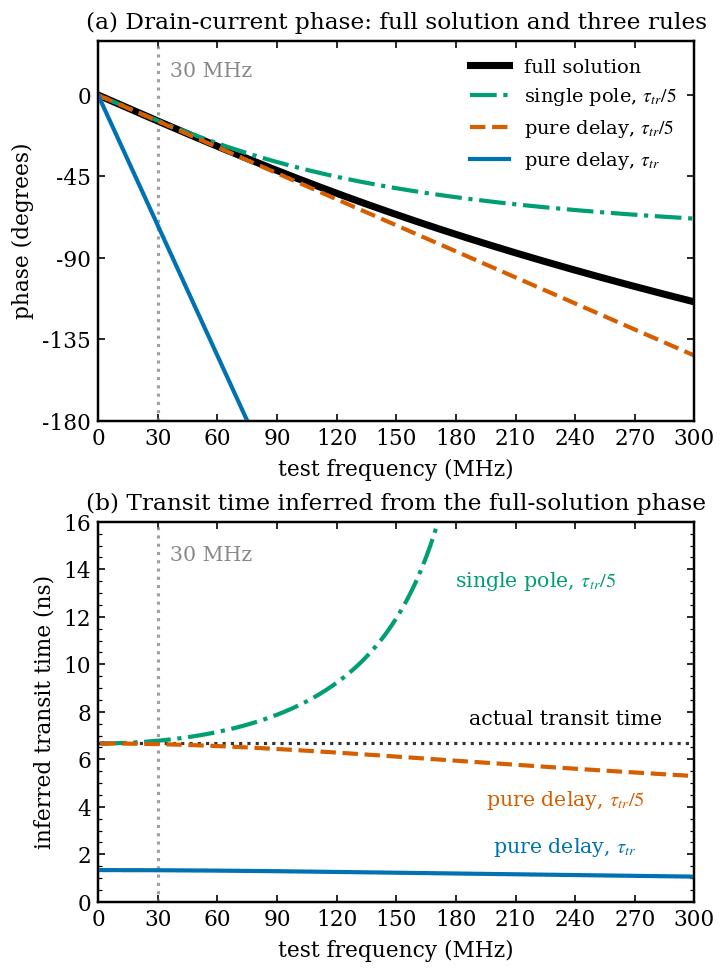

The conclusion that a phase measurement at 30 MHz, read as a pure delay of $\tau_{tr}/5$, gives the transit time of the real transistor to within one per cent does not follow from this figure alone. The figure establishes how to choose the test frequency. It does not establish the factor of five for a measured device.

The extraction has three settings: the frequency $f$, the assumed form of the response, and a multiplier $k$. With $\phi$ the phase lag in radians and $\omega=2\pi f$, the inferred time is $k\phi/\omega$ for a pure delay and $k\tan\phi/\omega$ for a single pole. The orange and teal curves in panel (b) use $k=5$; the blue curve uses $k=1$.

**Frequency and form.** These two settings are well tested. Near the left edge of panel (b), orange and teal coincide. By 90 MHz they are roughly 1.5 ns apart, on opposite sides of the dotted line. Since both can be computed from one measured phase, their separation is a useful warning that $f$ is too high. The teal divergence can be located in panel (a): find where the black curve crosses $-90^\circ$. A single pole cannot produce that lag at any finite frequency, so its inferred time must diverge there, beyond the point where teal leaves panel (b).

**Multiplier.** Here the sweep is silent. Divide the orange value by the blue value at the left edge of panel (b), then again at 300 MHz. The quotient is the same, because $k$ only rescales the curve. Blue therefore has just as good a low-frequency plateau as orange, at the wrong time. Nor does agreement between orange and teal help, since they share the same $k$.

What places orange on the dotted line is the model that generated the phase: an ideal long-channel 4H-SiC transistor in saturation, with constant mobility, drift current and the drain at ac ground. In that model, stored charge is proportional to the overdrive $V$ (gate voltage minus threshold) and current to $V^2$, so the added charge per added current is $\tau_{tr}/2$. A shortfall of drain current supplies two fifths of the added charge; the source supplies the rest. Hence the delay is $\tfrac25\times\tfrac12\,\tau_{tr}=\tau_{tr}/5$. Both fractions are properties of the assumed channel.

A rough estimate shows what is at stake. A gate–drain overlap of 0.5 µm would add about 0.25 ns to the low-frequency delay. The extraction multiplies this by five, raising the inferred time by 1.25 ns, to about 7.9 ns. That is nearly as much as orange *loses* over the entire sweep, yet lowering $f$ would not remove it.

To support the conclusion, I would ask for:

1. **The overlap capacitance, determined separately.** Its current should be subtracted from the complex drain current before the phase is taken.
2. **Evidence for the square law and for little trapped charge** at the bias used. Without these, $k=5$ has no basis.
3. **A test of pinch-off movement**, for instance by repeating the extraction at several drain voltages. A rough estimate with depletion charge included and the pinch-off point following the gate slowly puts the delay at about $0.24\,\tau_{tr}$ for a 12 V drain voltage. Keeping $k=5$ would then overestimate the transit time by 20%.
4. **An independent transit time for comparison.** In the ideal model this is $\tau_{tr}=4L^2/(3\mu V)$, where $L$ is the channel length and $\mu$ the mobility. The mobility must come from a measurement that does not use this phase.

Until then, the supported statement is narrower: for the ideal channel, 30 MHz is low enough that the choice between a delay and a pole hardly affects the inferred time.